# The negative-energy Dirac–Coulomb continuum by charge conjugation

## 1. Premises and conventions

Units are $\hbar=c=1$. The electron mass is $m$, the elementary charge is $e>0$, and $\alpha$ is the fine-structure constant.

**P1.** The nucleus is a point charge $Ze$ fixed at the origin, with $0<Z\alpha<\sqrt3/2$. There is no screening and no coupling to radiation.

**P2.** A particle in this field obeys the one-particle Dirac equation $H(a)\psi=E\psi$, with

$$H(a)=-i\boldsymbol\alpha\cdot\nabla+\beta m-\frac ar,\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.\tag{1}$$

Here $\boldsymbol\sigma$ are the Pauli matrices and $E$ includes the rest energy. The coupling $a$ carries a sign: $a=+Z\alpha$ for an electron (attraction), $a=-Z\alpha$ for a positron (repulsion).

**P3.** Continuum states, $|E|>m$, are square integrable near the origin and normalised to $\delta(E-E')$.

**P4.** In the vacuum the electron states with $E<-m$ are filled. A vacancy among them is a positron.

Throughout, $\varepsilon=|E|$, $p=\sqrt{E^2-m^2}>0$, and $v=p/\varepsilon$ is the speed at large distance. A star denotes complex conjugation.

## 2. Radial equations

With Condon–Shortley phases, the spinor harmonics are

$$\Omega_{\kappa\mu}=\sum_{s=\pm1/2}\langle l,\mu-s;\tfrac12,s|j\mu\rangle\,Y_{l,\mu-s}\,\chi_s,\tag{2}$$

where $\chi_s$ are the spin states and $\kappa=\mp(j+\tfrac12)$ for $j=l\pm\tfrac12$. Thus $\kappa=-1$ is $s_{1/2}$ and $\kappa=+1$ is $p_{1/2}$. They obey the standard identities

$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa\mu}=-(\kappa+1)\,\Omega_{\kappa\mu},\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.\tag{3}$$

Write the state as

$$\psi_{E\kappa\mu}=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa\mu}\\ iQ(r)\,\Omega_{-\kappa\mu}\end{pmatrix}.\tag{4}$$

The decomposition $-i\boldsymbol\sigma\cdot\nabla=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ and (3) give, for a radial function $f$,

$$-i\boldsymbol\sigma\cdot\nabla\left(\frac fr\,\Omega_{\kappa\mu}\right)=\frac ir\left(f'+\frac\kappa rf\right)\Omega_{-\kappa\mu}.\tag{5}$$

Apply (5) to each half of (4). The lower and the upper row of the Dirac equation become, in that order,

$$P'+\frac\kappa rP=\left(E+m+\frac ar\right)Q,\qquad Q'-\frac\kappa rQ=-\left(E-m+\frac ar\right)P.\tag{6}$$

The coefficients are real, so $P$ and $Q$ are taken real.

**Behaviour at the origin.** Insert $(P,Q)\simeq r^\lambda(P_0,Q_0)$. The leading terms give $(\lambda+\kappa)P_0-aQ_0=0$ and $aP_0+(\lambda-\kappa)Q_0=0$. A nonzero solution requires $\lambda=\pm\gamma$, with

$$\gamma=\sqrt{\kappa^2-a^2}.\tag{7}$$

By P1, $\gamma>\tfrac12$. Hence $r^{-\gamma}$ is not square integrable at the origin, and P3 excludes it.

In the series that starts with $r^\gamma$, the coefficients of $r^{\gamma+n}$ follow from those of $r^{\gamma+n-1}$ through a $2\times2$ system with determinant $(\gamma+n)^2-\kappa^2+a^2=n(n+2\gamma)$. This is nonzero for $n\ge1$. The regular solution therefore exists and is unique up to a factor. That factor is fixed, up to sign, by P3:

$$\int_0^\infty\left(P_EP_{E'}+Q_EQ_{E'}\right)dr=\delta(E-E').\tag{8}$$

## 3. Charge conjugation

### Radial form

Define $\tilde E=-E$, $\tilde a=-a$, $\tilde\kappa=-\kappa$, $\tilde P=Q$, $\tilde Q=P$. In these variables the second and the first equation of (6) read

$$\tilde P'+\frac{\tilde\kappa}r\tilde P=\left(\tilde E+m+\frac{\tilde a}r\right)\tilde Q,\qquad \tilde Q'-\frac{\tilde\kappa}r\tilde Q=-\left(\tilde E-m+\frac{\tilde a}r\right)\tilde P.$$

This is (6) again. The radial system is invariant under

$$E\to-E,\qquad Z\to-Z,\qquad \kappa\to-\kappa,\qquad P\leftrightarrow Q.$$

The map leaves $\gamma$ unchanged, so it takes regular solutions into regular solutions. It also preserves (8), whose integrand is symmetric in $P$ and $Q$ and whose delta function is even. By uniqueness, with a choice of the overall sign,

$$P_\kappa(r;-E,a)=Q_{-\kappa}(r;E,-a),\qquad Q_\kappa(r;-E,a)=P_{-\kappa}(r;E,-a).\tag{9}$$

### Spinor form

Define the conjugate spinor

$$\psi^c=U\psi^*,\qquad U=\begin{pmatrix}0&K\\-K&0\end{pmatrix},\qquad K=i\sigma_y=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.\tag{10}$$

The matrix $U$ is real and symmetric, and $K^2=-1$ gives $U^2=1$. So $U$ is unitary and $\psi^{c\dagger}\psi^c=\psi^\dagger\psi$ at each point.

From $K\boldsymbol\sigma^*K=\boldsymbol\sigma$, block multiplication gives $U\boldsymbol\alpha^*U=\boldsymbol\alpha$; likewise $U\beta U=-\beta$. Complex conjugation reverses the sign of $-i\nabla$. The kinetic and mass terms thus change sign while the potential does not:

$$U\,H(a)^*\,U=-H(-a).\tag{11}$$

Consequently $H(a)\psi=E\psi$ implies $H(-a)\psi^c=-E\psi^c$.

Three relations determine the action on the angular functions:

- $Y_{l,q}^*=(-1)^qY_{l,-q}$.
- $K\chi_s=(-1)^{s+1/2}\chi_{-s}$.
- Reversing all projections multiplies the Clebsch–Gordan coefficient in (2) by $(-1)^{l+1/2-j}=-\operatorname{sgn}\kappa$.

Their product is independent of $s$, so

$$K\,\Omega_{\kappa\mu}^*=t_{\kappa\mu}\,\Omega_{\kappa,-\mu},\qquad t_{\kappa\mu}=(-1)^{\mu-1/2}\operatorname{sgn}\kappa.\tag{12}$$

Insert (4) into (10) and use $t_{-\kappa\mu}=-t_{\kappa\mu}$:

$$\psi^c_{E\kappa\mu}=\frac1r\begin{pmatrix}-iQ\,K\Omega^*_{-\kappa\mu}\\-P\,K\Omega^*_{\kappa\mu}\end{pmatrix}=\frac{i\,t_{\kappa\mu}}r\begin{pmatrix}Q\,\Omega_{-\kappa,-\mu}\\ iP\,\Omega_{\kappa,-\mu}\end{pmatrix}.\tag{13}$$

Apart from a constant phase this has the form (4), with labels $(-\kappa,-\mu)$ and with $P$ and $Q$ exchanged. The radial symmetry (9) is therefore charge conjugation.

### Vacancies

Remove the electron from the state $(-\varepsilon,\kappa,\mu)$ of $H(Z\alpha)$. Relative to the vacuum of P4, the energy changes by $+\varepsilon$, the charge by $+e$, and $J_z$ by $-\mu$.

These are the quantum numbers of $\psi^c$, which by (11) is a positive-energy eigenstate of the repulsive Hamiltonian $H(-Z\alpha)$. We take $\psi^c$ as the wave function of the positron and name its partial waves by the labels of $\psi^c$. **The negative-energy electron state $(-\varepsilon,\kappa,\mu)$ describes a positron $(\varepsilon,-\kappa,-\mu)$ in the repulsive field, with the same probability density.**

By (9) it suffices to solve (6) for $E>m$ and both signs of $a$.

## 4. Regular solution for positive energy

Define

$$\eta=\frac{aE}p,\qquad \nu=\frac{am}p.\tag{14}$$

In this convention the Sommerfeld parameter $\eta$ is positive for attraction and negative for repulsion when $E>m$. Since $\eta^2-\nu^2=a^2$,

$$\gamma^2+\eta^2=\kappa^2+\nu^2.\tag{15}$$

**Step 1: one complex equation.** Put $x=pr$ and combine the two real functions into one complex function $\Phi=u+iw$:

$$P=\sqrt{E+m}\;\operatorname{Re}\Phi,\qquad Q=-\sqrt{E-m}\;\operatorname{Im}\Phi.\tag{16}$$

Use $\sqrt{(E\mp m)/(E\pm m)}=(E\mp m)/p$ and write $D=x\,d/dx$. Then (6) becomes

$$Du=-\kappa u-(x+\eta-\nu)\,w,\qquad Dw=\kappa w+(x+\eta+\nu)\,u.$$

Add $i$ times the second equation to the first:

$$\left[D-i(x+\eta)\right]\Phi=-(\kappa-i\nu)\,\Phi^*.\tag{17}$$

**Step 2: eliminate $\Phi^*$.** The conjugate of (17) is $[D+i(x+\eta)]\Phi^*=-(\kappa+i\nu)\Phi$. Apply $D+i(x+\eta)$ to (17) and use $Dx=x$:

$$D^2\Phi-ix\,\Phi+(x+\eta)^2\Phi=(\kappa^2+\nu^2)\,\Phi.$$

With (15) this is

$$D^2\Phi+\left[x^2+(2\eta-i)x-\gamma^2\right]\Phi=0.\tag{18}$$

**Step 3: reduce to Kummer's equation.** Set $\Phi=x^\gamma e^{-ix}f(z)$ with $z=2ix$. Moving $D$ past the prefactor replaces it by $D+\gamma-ix$. The terms in $x^2$ and $\gamma^2$ cancel, leaving

$$z\,\frac{d^2f}{dz^2}+(2\gamma+1-z)\,\frac{df}{dz}-(\gamma+1+i\eta)\,f=0.$$

Its power-series solution is unique up to a factor. It is Kummer's function $M(b,d,z)=1+(b/d)z+\dots$ with $b=\gamma+1+i\eta$ and $d=2\gamma+1$. The regular solution of Section 2 satisfies (18) and is $x^\gamma$ times a power series, so it has the form

$$\Phi=N\,e^{i\xi}\,(2x)^\gamma\,e^{-ix}\,M(\gamma+1+i\eta,\,2\gamma+1,\,2ix),\tag{19}$$

with $N>0$ and $\xi$ real.

**Step 4: fix the phase.** Equation (17) couples $\Phi$ to $\Phi^*$ and so constrains $\xi$. At order $x^\gamma$ it reads $(\gamma-i\eta)e^{i\xi}=-(\kappa-i\nu)e^{-i\xi}$, whence

$$e^{2i\xi}=-\frac{\kappa-i\nu}{\gamma-i\eta}.\tag{20}$$

By (15) the right side has unit modulus, as a real $\xi$ requires. The freedom $\xi\to\xi+\pi$ is the overall sign of the state; we choose $\xi$ continuous in $E$.

## 5. Normalisation

**Amplitude at large distance.** For $z=2ix$ and $x\to+\infty$, with principal values of the powers, Kummer's function has the asymptotic form

$$M(b,d,z)\simeq\frac{\Gamma(d)}{\Gamma(b)}\,e^zz^{b-d}+\frac{\Gamma(d)}{\Gamma(d-b)}\,(-z)^{-b}.$$

The first term is of order $x^{-\gamma}$ and the second of order $x^{-\gamma-1}$, so the first determines the limit. Since $z=2x\,e^{i\pi/2}$,

$$z^{b-d}=(2x)^{-\gamma+i\eta}\,e^{-i\pi\gamma/2}\,e^{-\pi\eta/2}.$$

Therefore $\Phi\simeq Ae^{i\theta}$, with

$$A=\frac{N\,\Gamma(2\gamma+1)\,e^{-\pi\eta/2}}{|\Gamma(\gamma+1+i\eta)|},\qquad \theta=x+\eta\ln2x+\xi-\frac{\pi\gamma}2-\arg\Gamma(\gamma+1+i\eta).\tag{21}$$

**Overlap integral.** Take two regular solutions with the same $\kappa$ and $a$ and with energies $E_1$, $E_2$. In the derivative of $P_1Q_2-Q_1P_2$ the terms in $\kappa$, $m$ and $a$ cancel by (6), leaving $(E_1-E_2)(P_1P_2+Q_1Q_2)$. The boundary term at the origin vanishes, because both solutions are of order $r^\gamma$ there and $\gamma>0$. Hence

$$\int_0^L(P_1P_2+Q_1Q_2)\,dr=\frac{(P_1Q_2-Q_1P_2)_{r=L}}{E_1-E_2}.\tag{22}$$

For large $L$, (16) and (21) turn the numerator into

$$A_1A_2\left[g_+\sin(\theta_1-\theta_2)+g_-\sin(\theta_1+\theta_2)\right],$$

$$g_\pm=\tfrac12\left[\sqrt{(E_1-m)(E_2+m)}\pm\sqrt{(E_1+m)(E_2-m)}\right].$$

The quotient $g_-/(E_1-E_2)$ stays finite at $E_1=E_2$. Its term therefore tends to zero as a distribution for $L\to\infty$, by the Riemann–Lebesgue lemma.

In the other term, $g_+\to p$ and $\theta_1-\theta_2\simeq\Lambda(E_1-E_2)$ near $E_1=E_2$, where $\Lambda=\partial\theta/\partial E=(E/p)L+O(\ln L)$. As $\Lambda\to\infty$, $\sin(\Lambda y)/y\to\pi\delta(y)$. So (22) tends to $\pi pA^2\,\delta(E_1-E_2)$.

Condition (8) now gives $A=(\pi p)^{-1/2}$ for either sign of $a$, and by (21)

$$N=\frac{e^{\pi\eta/2}\,|\Gamma(\gamma+1+i\eta)|}{\sqrt{\pi p}\;\Gamma(2\gamma+1)}.\tag{23}$$

## 6. The negative-energy states

Let $\Phi_\kappa(r;E,a)$ denote (19) with (20) and (23). By (9) and (16), the normalised electron state of energy $-\varepsilon$ in the field of the nucleus is

$$\begin{aligned}P_\kappa(r;-\varepsilon,Z\alpha)&=-\sqrt{\varepsilon-m}\;\operatorname{Im}\Phi_{-\kappa}(r;\varepsilon,-Z\alpha),\\ Q_\kappa(r;-\varepsilon,Z\alpha)&=\sqrt{\varepsilon+m}\;\operatorname{Re}\Phi_{-\kappa}(r;\varepsilon,-Z\alpha).\end{aligned}\tag{24}$$

The Sommerfeld parameter on the right is

$$\eta=-\frac{Z\alpha\,\varepsilon}p=-\frac{Z\alpha}v<0.\tag{25}$$

The product $aE$ is invariant under conjugation, so (14) gives this same value for the electron at $E=-\varepsilon$ and for the positron at $E=+\varepsilon$. The electron at $E=+\varepsilon$ has $\eta=+Z\alpha/v$.

At large $r$ the lower component of (24) has the larger amplitude, by the factor $\sqrt{(\varepsilon+m)/(\varepsilon-m)}$. By (13) it is the upper component of the positron.

## 7. Density near the nucleus

Define the radial density $\rho_\kappa=P^2+Q^2$, which is $r^2\psi^\dagger\psi$ integrated over angles. For $E>m$, (16) gives

$$\rho_\kappa=E\,|\Phi|^2+m\operatorname{Re}\Phi^2.\tag{26}$$

At large $r$ this is $(E+m\cos2\theta)/(\pi p)$, with mean value $E/(\pi p)$ for either sign of $a$. Electron and positron are thus compared at equal mean density far from the nucleus.

At small $x$, the series of the exponential and of $M$ give

$$e^{-ix}M=1+\frac{i-2\eta}{2\gamma+1}\,x+O(x^2).$$

Insert this into (19) and (26):

$$\rho_\kappa=N^2(2x)^{2\gamma}\left[(E+m\cos2\xi)\left(1-\frac{4\eta x}{2\gamma+1}\right)-\frac{2mx\sin2\xi}{2\gamma+1}+O(x^2)\right].\tag{27}$$

The real and imaginary parts of (20) are

$$\cos2\xi=-\frac{\kappa\gamma+\nu\eta}{\gamma^2+\eta^2},\qquad \sin2\xi=-\frac{\kappa\eta-\gamma\nu}{\gamma^2+\eta^2}=-\frac ap\,\frac{\kappa E-\gamma m}{\gamma^2+\eta^2}.$$

By (14), $E\eta^2-m\nu\eta=a^2E(E^2-m^2)/p^2=a^2E$. With $\gamma^2+a^2=\kappa^2$ it follows that

$$(\gamma^2+\eta^2)(E+m\cos2\xi)=E(\gamma^2+a^2)-m\kappa\gamma=\kappa(\kappa E-\gamma m).\tag{28}$$

This is positive, because $|\kappa|>\gamma$ and $E>m$. Dividing the expression for $\sin2\xi$ by it gives $m\sin2\xi/(E+m\cos2\xi)=-\nu/\kappa$.

The recurrence of the gamma function gives $|\Gamma(\gamma+1+i\eta)|^2=(\gamma^2+\eta^2)\,|\Gamma(\gamma+i\eta)|^2$. Thus $N^2$ supplies the factor $\gamma^2+\eta^2$ needed in (28), and (27) becomes

$$\rho_\kappa=\frac{\kappa(\kappa E-\gamma m)}{\pi p}\,\frac{e^{\pi\eta}\,|\Gamma(\gamma+i\eta)|^2}{\Gamma(2\gamma+1)^2}\,(2pr)^{2\gamma}\left[1-\frac{2a\,(2E-m/\kappa)}{2\gamma+1}\,r+O(r^2)\right].\tag{29}$$

## 8. Ratio of positron to electron density

Compare a positron and an electron of the same energy $\varepsilon$ in the same partial wave $\kappa$. By (9), the positron density is that of the negative-energy electron state labelled $-\kappa$:

$$R_\kappa(r)=\frac{\rho_\kappa(r;\varepsilon,-Z\alpha)}{\rho_\kappa(r;\varepsilon,Z\alpha)}=\frac{\rho_{-\kappa}(r;-\varepsilon,Z\alpha)}{\rho_\kappa(r;\varepsilon,Z\alpha)}.\tag{30}$$

Under $a\to-a$ at fixed $E$ and $\kappa$, the factors in front of the bracket in (29) behave as follows.

- $p$ and $\gamma$ are unchanged, and so are $\kappa(\kappa E-\gamma m)$ and $(2pr)^{2\gamma}$.
- $|\Gamma(\gamma+i\eta)|$ is unchanged, since $\Gamma(\gamma-i\eta)=\Gamma(\gamma+i\eta)^*$.
- $e^{\pi\eta}$ changes from $e^{\pi|\eta|}$ to $e^{-\pi|\eta|}$.

Hence, under P1–P4 and for every $\kappa$ and every $\varepsilon>m$,

$$\boxed{\;R_0\equiv\lim_{r\to0}R_\kappa(r)=e^{-2\pi|\eta|},\qquad |\eta|=\frac{Z\alpha\,\varepsilon}p=\frac{Z\alpha}v\;}\tag{31}$$

**Energy dependence.** The speed $v$ rises monotonically with $\varepsilon$. So $R_0$ rises from $0$ at threshold towards $e^{-2\pi Z\alpha}<1$ as $\varepsilon\to\infty$.

The kinetic energy $T=\varepsilon-m$ is varied in the figure, which shows $R_0$ from (31) for four fixed nuclear charges. The larger $Z$ is, the later the ratio rises and the lower is the value at which it levels off once $T$ exceeds the rest energy. The vertical line marks the example of Section 9, $T$ = 50 keV, where aluminium ($Z$ = 13) has $R_0$ = 0.236, against a high-energy limit of 0.551.

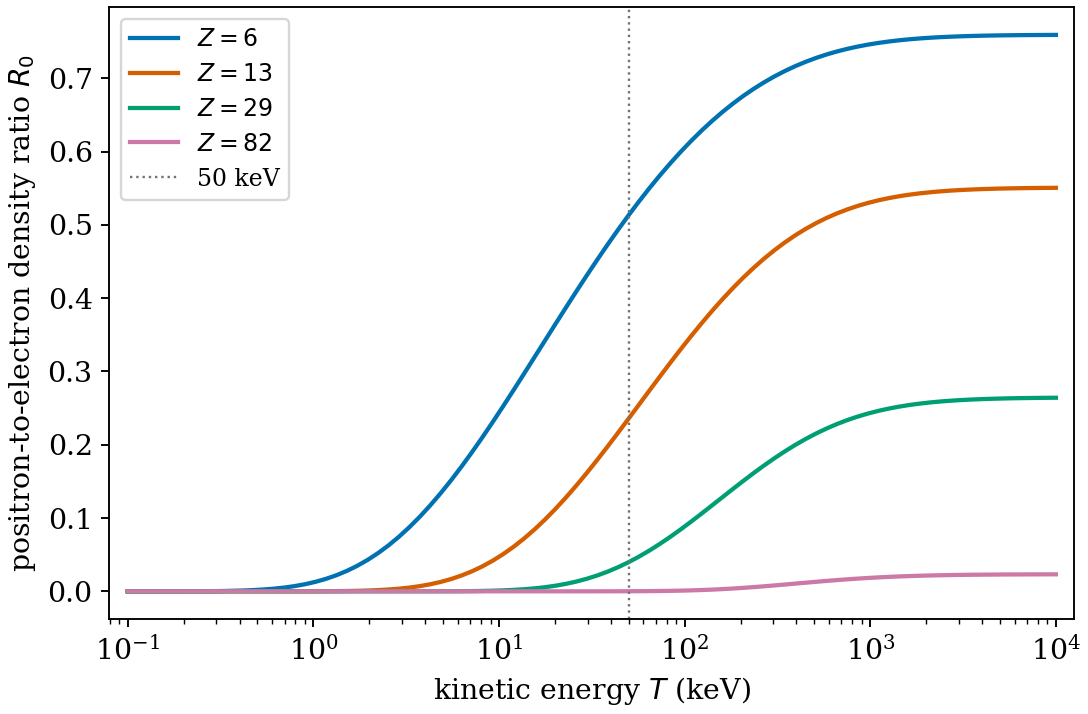

**Approach to the limit.** The linear term in the bracket of (29) is odd in $a$, so it doubles in the ratio:

$$R_\kappa(r)=R_0\left[1+\frac r{\ell_\kappa}+O(r^2)\right],\qquad \ell_\kappa=\frac{2\gamma+1}{4Z\alpha\,(2\varepsilon-m/\kappa)}.\tag{32}$$

Since $2\varepsilon>m/|\kappa|$, the length $\ell_\kappa$ is positive and the limit is approached from above.

**Equal labels in the electron equation.** The electron state $(-\varepsilon,\kappa)$ is a positron with $-\kappa$, for which the factor (28) is $\kappa(\kappa\varepsilon+\gamma m)$. Two solutions of the electron equation with the same label $\kappa$ therefore have

$$\lim_{r\to0}\frac{\rho_\kappa(r;-\varepsilon,Z\alpha)}{\rho_\kappa(r;\varepsilon,Z\alpha)}=\frac{\kappa\varepsilon+\gamma m}{\kappa\varepsilon-\gamma m}\,e^{-2\pi|\eta|}.\tag{33}$$

The reversal of $\kappa$ in (30) is thus needed for (31) to hold in a single partial wave.

**Sum over partial waves.** The addition theorem $\sum_\mu\Omega_{\kappa\mu}^\dagger\Omega_{\kappa\mu}=2|\kappa|/4\pi$ gives the number of states per unit energy and volume,

$$n(r)=\sum_\kappa\frac{2|\kappa|\,\rho_\kappa(r)}{4\pi r^2}.$$

The lowest power of $r$ comes from $\kappa=\pm1$, with $\gamma_1=\sqrt{1-(Z\alpha)^2}$. Their factors (28) add to $(\varepsilon-\gamma_1m)+(\varepsilon+\gamma_1m)=2\varepsilon$. The leading term is

$$n(r)\simeq\frac{\varepsilon p}{\pi^2}\,F,\qquad F=4\,(2pr)^{2\gamma_1-2}\,\frac{e^{\pi\eta}\,|\Gamma(\gamma_1+i\eta)|^2}{\Gamma(2\gamma_1+1)^2}.\tag{34}$$

For $Z\to0$, $F\to1$ and $n$ equals the free density of states with two spin directions, $2\cdot4\pi p^2(dp/d\varepsilon)/(2\pi)^3=\varepsilon p/\pi^2$. So $F$ is the density relative to that of a free particle.

For $Z>0$, $F$ diverges as $r^{2\gamma_1-2}$ for both charges. The power cancels in the ratio, and the summed densities again obey (31). The sum contains both signs of $\kappa$, so this result is the same whether the states carry positron or negative-energy labels.

## 9. Illustration: a 50 keV positron near an aluminium nucleus

Take a bare, fixed point nucleus as in P1, with $Z$ = 13, and a kinetic energy $T$ = 50 keV at large distance. With $\hbar$ and $c$ restored, the parameters are:

| Quantity | Value |
|---|---|
| $\varepsilon=mc^2+T$ | 561.0 keV |
| $pc=\sqrt{\varepsilon^2-m^2c^4}$ | 231.5 keV |
| $v/c=pc/\varepsilon$ | 0.4127 |
| $Z\alpha$ | 0.09487 |
| $\gamma_1$ | 0.9955 |
| $\eta$ of the positron, from (25) | −0.2299 |

The $s_{1/2}$ positron, $\kappa=-1$, is the vacancy in the electron state with $\kappa=+1$ and $E$ = −561.0 keV. At large $r$ the lower component of that state has 4.63 times the amplitude of the upper one.

Equation (31) gives

$R_0=e^{-2\pi|\eta|}$ = 0.2359.

For $\kappa=-1$ the length in (32) is $\ell_{-1}$ = 952 fm. The table compares the ratio (30), evaluated with the full solution (19), (20) and (23), with its linear form.

| $r$ (fm) | $pr/\hbar$ | $R_{-1}(r)$, full solution | $R_0\,(1+r/\ell_{-1})$ |
|---|---|---|---|
| 10 | 0.0117 | 0.2384 | 0.2384 |
| 30 | 0.0352 | 0.2435 | 0.2433 |
| 100 | 0.117 | 0.2620 | 0.2607 |
| 300 | 0.352 | 0.3239 | 0.3102 |

At equal labels in the electron equation, (33) gives instead 0.0115 for $\kappa=-1$ and 4.82 for $\kappa=+1$.

At $r$ = 10 fm the leading term (34) gives $F$ = 2.00 for the electron and $F$ = 0.471 for the positron: the electron density is above the free value and the positron density below it. Their quotient is $R_0$. As $r\to0$, the density of 50 keV positrons at this point nucleus is 23.6 % of the density of electrons of the same energy.